# Which polynomial for the depth limit?

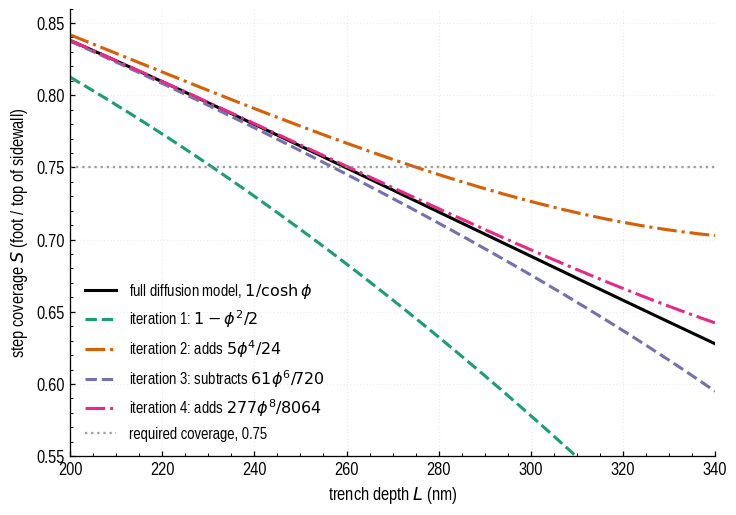

Fresh curves for a 40 nm wide trench lined by chemical vapour deposition: diffusion with a linear wall reaction, sticking probability 0.02, inert floor. I want a polynomial in $\phi$, the depth scaled by diffusion and wall loss, that gives the greatest depth with coverage 0.75 and errs on the safe side.

At the right edge, the coloured curves land alternately above and below black. Their distances from it, from orange to blue to magenta, are about 0.075, 0.033 and 0.015. The ratios are 0.44 and 0.45. Why nearly the same factor twice?

## A quick sum

My guess is that the zeros of $\cosh\phi$ nearest the origin, at $\phi=\pm i\pi/2$, set the pace. Each new term should then shrink the error by roughly $(2\phi/\pi)^2$. At 340 nm,

$$\phi=\frac{340}{40}\sqrt{0.75\times0.02}=1.04,\qquad \left(\frac{2\times1.04}{\pi}\right)^2=0.44.$$

That fits. It also sets a limit: the factor reaches 1 at $\phi=\pi/2$, a depth of about 510 nm. Beyond that, extra terms eventually make the polynomial worse, though $1/\cosh\phi$ itself stays perfectly smooth. The obstacle sits at imaginary depth.

## The choice

On the dotted line $\phi\approx0.80$, so each iteration leaves only about a quarter of the previous error. I'll take iteration 3. Blue meets the dotted line just to the left of black, so it gives up a few nanometres of depth and keeps the coverage. Magenta crosses closer to black, but on the wrong side.

I read the depth limit at the blue crossing. If the floor reacts like the walls, it acts as roughly half a trench width of extra depth, so I subtract 20 nm before writing down the design value. That correction far exceeds what a fourth iteration could gain. The sticking probability is a rough assumption; if it doubles, the inert-floor limit shrinks by $\sqrt2$.